## Photoabsorption by a hydrogenic K shell

### Premises and conventions

An ion has a point nucleus of charge $Ze$, held fixed, and one electron of mass $m$ in its 1s state. The electron obeys the nonrelativistic Schrödinger equation with the Coulomb potential. The light is a weak, linearly polarised wave of photon energy $E=\hbar\omega$, treated to first order, and its field is taken as uniform over the ion (dipole approximation). SI units are used, $e>0$ is the elementary charge, $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, and $a_0=\hbar/(\alpha mc)$ is the Bohr radius.

The natural length and energy of the ion are

$$a=\frac{a_0}{Z},\qquad I=\frac{\hbar^2}{2ma^2},$$

and $\rho=r/a$. For a state with wavefunction $[u(r)/r]\,Y_{\ell m}$ and energy $\varepsilon$, the radial equation is

$$-\frac{d^2u}{d\rho^2}+\left[\frac{\ell(\ell+1)}{\rho^2}-\frac{2}{\rho}\right]u=\frac{\varepsilon}{I}\,u. \tag{1}$$

The function $2\rho e^{-\rho}$ satisfies (1) for $\ell=0$ with $\varepsilon=-I$, and $\int_0^\infty(2\rho e^{-\rho})^2d\rho=1$. The normalised ground state is therefore

$$u_{1s}(r)=a^{-1/2}\,2\rho e^{-\rho},$$

and $I$ is the ionisation threshold. After absorption the electron has energy $\varepsilon=E-I$. Writing $\varepsilon=I\kappa^2$ gives

$$\kappa=\sqrt{\frac{E}{I}-1},\qquad \frac{E}{I}=1+\kappa^2. \tag{2}$$

The result to be derived, for $E>I$, is

$$\boxed{\;\sigma(E)=\frac{2^9\pi^2}{3}\,\frac{\alpha a_0^2}{Z^2}\left(\frac{I}{E}\right)^4\frac{\exp[-4\arctan(\kappa)/\kappa]}{1-\exp(-2\pi/\kappa)}\;} \tag{3}$$

### Step 1: from transition rate to cross-section

Let the electric field be $\mathcal F\cos(\omega t)$ along $z$. The electron has charge $-e$, so its interaction energy is $e\mathcal F z\cos\omega t$. The part proportional to $e^{-i\omega t}$, with amplitude $e\mathcal Fz/2$, causes absorption. For final states normalised to a delta function in energy, Fermi's golden rule gives the rate

$$w=\frac{2\pi}{\hbar}\,\frac{e^2\mathcal F^2}{4}\,|\langle f|z|i\rangle|^2 .$$

The cross-section is the absorbed power $\hbar\omega\,w$ divided by the mean intensity $\varepsilon_0c\mathcal F^2/2$:

$$\sigma=\frac{\pi e^2\omega}{\varepsilon_0c}|\langle f|z|i\rangle|^2=4\pi^2\alpha E\,|\langle f|z|i\rangle|^2. \tag{4}$$

The angular part follows from $z=r\cos\theta$ and $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$. Orthogonality of the spherical harmonics leaves one final channel, $\ell=1$, $m=0$, and

$$\langle f|z|i\rangle=\frac1{\sqrt3}\int_0^\infty u_\varepsilon(r)\,r\,u_{1s}(r)\,dr. \tag{5}$$

### Step 2: the continuum p wave

For $\ell=1$ and $\varepsilon=I\kappa^2$, put $u=\rho^2e^{-i\kappa\rho}w(\rho)$ into (1). The terms in $\rho^{-2}$ and $\kappa^2$ cancel, leaving

$$\rho w''+(4-2i\kappa\rho)w'+(2-4i\kappa)w=0 .$$

With $q=2i\kappa$ and $y=q\rho$, division by $q$ turns this into Kummer's equation,

$$y\frac{d^2w}{dy^2}+(4-y)\frac{dw}{dy}-\left(2+\frac i\kappa\right)w=0 .$$

Its solution regular at the origin is $M(b,4,y)$ with $b=2+i/\kappa$, where $M$ is the confluent hypergeometric function

$$M(b,4,y)=\sum_{n=0}^\infty\frac{(b)_n}{(4)_n}\frac{y^n}{n!},\qquad (b)_n=b(b+1)\cdots(b+n-1).$$

Define

$$F_\kappa(\rho)=C\rho^2e^{-i\kappa\rho}M(b,4,2i\kappa\rho), \tag{6}$$

with $C>0$ chosen so that $F_\kappa$ oscillates with unit amplitude at large $\rho$. Kummer's transformation $M(b,4,y)=e^yM(4-b,4,-y)$, together with $4-b=b^*$, shows that $F_\kappa$ is real.

**The constant $C$.** On the positive imaginary axis, $y=i|y|$, the leading large-argument form of $M$ is

$$M(b,4,y)\simeq\Gamma(4)\left[\frac{e^{y}y^{b-4}}{\Gamma(b)}+\frac{e^{i\pi b}y^{-b}}{\Gamma(4-b)}\right],\qquad y=|y|e^{i\pi/2}.$$

Both terms in the bracket contain the factor $-e^{-\pi/(2\kappa)}|y|^{-2}$. The two terms are complex conjugates after multiplication by $e^{-i\kappa\rho}$. With $|y|=2\kappa\rho$,

$$\rho^2e^{-i\kappa\rho}M\simeq-\frac{3\,e^{-\pi/(2\kappa)}}{\kappa^2|\Gamma(2+i/\kappa)|}\cos\!\left[\kappa\rho+\frac{\ln(2\kappa\rho)}{\kappa}-\arg\Gamma\!\left(2+\frac i\kappa\right)\right].$$

Unit amplitude requires

$$C=\frac{\kappa^2}{3}\,e^{\pi/(2\kappa)}\left|\Gamma\!\left(2+\frac i\kappa\right)\right| .$$

The recurrence $\Gamma(2+i/\kappa)=(1+i/\kappa)\Gamma(1+i/\kappa)$ and the reflection formula give

$$\left|\Gamma\!\left(2+\frac i\kappa\right)\right|^2=\left(1+\frac1{\kappa^2}\right)\frac{\pi/\kappa}{\sinh(\pi/\kappa)} .$$

Since $e^{x}/\sinh x=2/(1-e^{-2x})$,

$$C^2=\frac{2\pi\kappa(1+\kappa^2)}{9\,[1-\exp(-2\pi/\kappa)]}. \tag{7}$$

**Energy normalisation.** Multiply the equation for $F_\kappa$ by $F_{\kappa'}$, subtract the same expression with $\kappa$ and $\kappa'$ exchanged, and integrate from 0 to $L$. The boundary term at the origin vanishes because $F_\kappa\propto\rho^2$ there, so

$$(\kappa^2-\kappa'^2)\int_0^LF_\kappa F_{\kappa'}d\rho=\left[F_\kappa F'_{\kappa'}-F_{\kappa'}F'_\kappa\right]_{\rho=L}.$$

Write the asymptotic form as $F_\kappa\simeq\sin\varphi_\kappa$. For large $L$ this becomes

$$\int_0^LF_\kappa F_{\kappa'}d\rho\simeq\frac12\left[\frac{\sin(\varphi_\kappa-\varphi_{\kappa'})}{\kappa-\kappa'}-\frac{\sin(\varphi_\kappa+\varphi_{\kappa'})}{\kappa+\kappa'}\right].$$

Here $\partial\varphi_\kappa/\partial\kappa=L+O(\ln L)$. As $L\to\infty$ the first term therefore tends to $(\pi/2)\delta(\kappa-\kappa')$, while the second oscillates ever faster and tends to zero as a distribution. From $\varepsilon=I\kappa^2$ it follows that $\delta(\kappa-\kappa')=2I\kappa\,\delta(\varepsilon-\varepsilon')$. Because $dr=a\,d\rho$, the energy-normalised function is

$$u_\varepsilon(r)=\frac{F_\kappa(\rho)}{\sqrt{\pi I\kappa a}}. \tag{8}$$

### Step 3: reduction to one integral

Insert (8) and $u_{1s}$ into (5). The factors $r\,dr=a^2\rho\,d\rho$, $a^{-1/2}$ and $a^{-1/2}$ combine to $a$:

$$|\langle f|z|i\rangle|^2=\frac{a^2J^2}{3\pi I\kappa},\qquad J=2\int_0^\infty\rho^2e^{-\rho}F_\kappa(\rho)\,d\rho .$$

Equation (4), with $E/I=1+\kappa^2$, then reads

$$\sigma=\frac{4\pi\alpha a^2}{3}\,\frac{1+\kappa^2}{\kappa}\,J^2. \tag{9}$$

### Step 4: the radial integral

From (6),

$$J=2C\int_0^\infty\rho^4e^{-s\rho}M(b,4,q\rho)\,d\rho,\qquad s=1+i\kappa,\quad q=2i\kappa. \tag{10}$$

Start with one power of $\rho$ fewer. For real $s>|q|$ the series for $M$ may be integrated term by term. Since $(4)_n=(n+3)!/3!$,

$$\int_0^\infty\rho^3e^{-s\rho}M(b,4,q\rho)\,d\rho=\frac{6}{s^4}\sum_{n=0}^\infty\frac{(b)_n}{n!}\left(\frac qs\right)^n=6\,s^{b-4}(s-q)^{-b}. \tag{11}$$

For imaginary $q$ the function $M(b,4,q\rho)$ is bounded in $\rho$, so the left side is analytic for $\operatorname{Re}s>0$. In that half-plane $s$ and $s-q$ both have positive real part, so the right side, with principal powers, is analytic too. Equation (11) thus holds at $s=1+i\kappa$.

Applying $-d/ds$ supplies the missing power of $\rho$:

$$\int_0^\infty\rho^4e^{-s\rho}M(b,4,q\rho)\,d\rho=6\,s^{b-5}(s-q)^{-b-1}\,[4s+(b-4)q].$$

At the required point the bracket is

$$4(1+i\kappa)+\left(-2+\frac i\kappa\right)2i\kappa=4+4i\kappa-4i\kappa-2=2,$$

and $s-q=1-i\kappa$. The integral equals

$$12\,(1+i\kappa)^{-3+i/\kappa}(1-i\kappa)^{-3-i/\kappa}=\frac{12}{(1+\kappa^2)^3}\left(\frac{1+i\kappa}{1-i\kappa}\right)^{i/\kappa}.$$

The principal arguments of $1\pm i\kappa$ are $\pm\arctan\kappa$, so the last factor is $\exp[-2\arctan(\kappa)/\kappa]$. Hence

$$J=\frac{24\,C}{(1+\kappa^2)^3}\exp\!\left[-\frac{2\arctan\kappa}{\kappa}\right]. \tag{12}$$

### Step 5: assembly

Squaring (12) and using (7), with $24^2\cdot2/9=2^7$,

$$J^2=\frac{2^7\pi\kappa}{(1+\kappa^2)^5}\,\frac{\exp[-4\arctan(\kappa)/\kappa]}{1-\exp(-2\pi/\kappa)} .$$

Substitution in (9) cancels $\kappa$ and one factor $1+\kappa^2$. The remaining factor is $(1+\kappa^2)^{-4}=(I/E)^4$, and $a^2=a_0^2/Z^2$. This is (3).

### Threshold value and high-energy limit

As $\kappa\to0^+$, $\arctan(\kappa)/\kappa\to1$ and $\exp(-2\pi/\kappa)\to0$. The cross-section starts at the finite value

$$\sigma_{\rm th}=\frac{2^9\pi^2}{3e_{\rm N}^4}\,\frac{\alpha a_0^2}{Z^2},$$

where $e_{\rm N}$ is the base of natural logarithms. With $1\ \mathrm{Mb}=10^{-18}\ \mathrm{cm^2}$, this is 6.30 Mb divided by $Z^2$. Equation (3) can therefore be written

$$\sigma(E)=\sigma_{\rm th}\left(\frac IE\right)^4\frac{\exp[4-4\arctan(\kappa)/\kappa]}{1-\exp(-2\pi/\kappa)}. \tag{13}$$

For $E/I\to\infty$ within the nonrelativistic dipole model, $\arctan\kappa=\pi/2-1/\kappa+O(\kappa^{-3})$. The two Coulomb factors become

$$\exp\!\left[-\frac{4\arctan\kappa}{\kappa}\right]=1-\frac{2\pi}{\kappa}+O(\kappa^{-2}),$$

$$\frac1{1-\exp(-2\pi/\kappa)}=\frac{\kappa}{2\pi}\left[1+\frac\pi\kappa+O(\kappa^{-2})\right].$$

Their product is $(\kappa/2\pi)[1-\pi/\kappa+O(\kappa^{-2})]$. Since $\kappa=\sqrt{E/I}\,[1+O(I/E)]$,

$$\sigma(E)=\sigma_\infty(E)\left[1-\pi\sqrt{\frac IE}+O\!\left(\frac IE\right)\right],\qquad \sigma_\infty(E)=\frac{2^8\pi}{3}\,\frac{\alpha a_0^2}{Z^2}\left(\frac IE\right)^{7/2}. \tag{14}$$

The factor $(I/E)^4$ is thus softened to $E^{-7/2}$ by the one power of $\kappa$ in the Coulomb factors. The leading correction falls as $E^{-1/2}$, so the power law is approached slowly and from below.

The ratio $\sigma/\sigma_\infty$ is plotted against $E/I$ for the full result (3) and for the first-order correction in (14), within the nonrelativistic dipole model; in these variables the curves are the same for every $Z$. The full result stays below the leading power law over the whole range shown. The first-order form lies well below the full result at the left edge and merges with it as the energy rises.

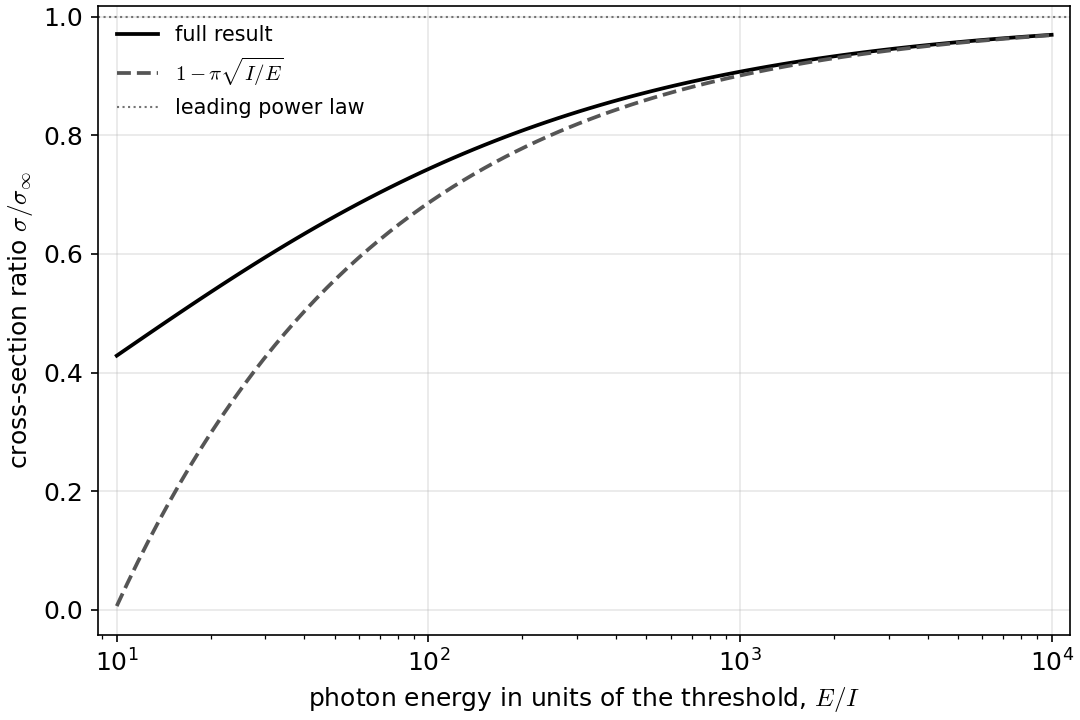

### Numerical illustration: atomic hydrogen at 185 eV

For $Z=1$ the threshold is $I=$ 13.61 eV. At $E=$ 185 eV the quantities in (3) are:

| Quantity | Value |
|---|---|
| $E/I$ | 13.60 |
| $\kappa$ | 3.549 |
| $(I/E)^4$ | 2.93 × 10⁻⁵ |
| $\exp[-4\arctan(\kappa)/\kappa]$ | 0.232 |
| $1-\exp(-2\pi/\kappa)$ | 0.830 |
| $(2^9\pi^2/3)\,\alpha a_0^2$ | 344 Mb |

Their combination gives

$$\sigma=\text{0.00282}\ \mathrm{Mb}.$$

The leading power law $\sigma_\infty$ of (14) gives 0.00591 Mb at the same energy. The ratio $\sigma/\sigma_\infty$ is 0.477, so at this photon energy the full Coulomb factors lower the cross-section to less than half of its leading high-energy form.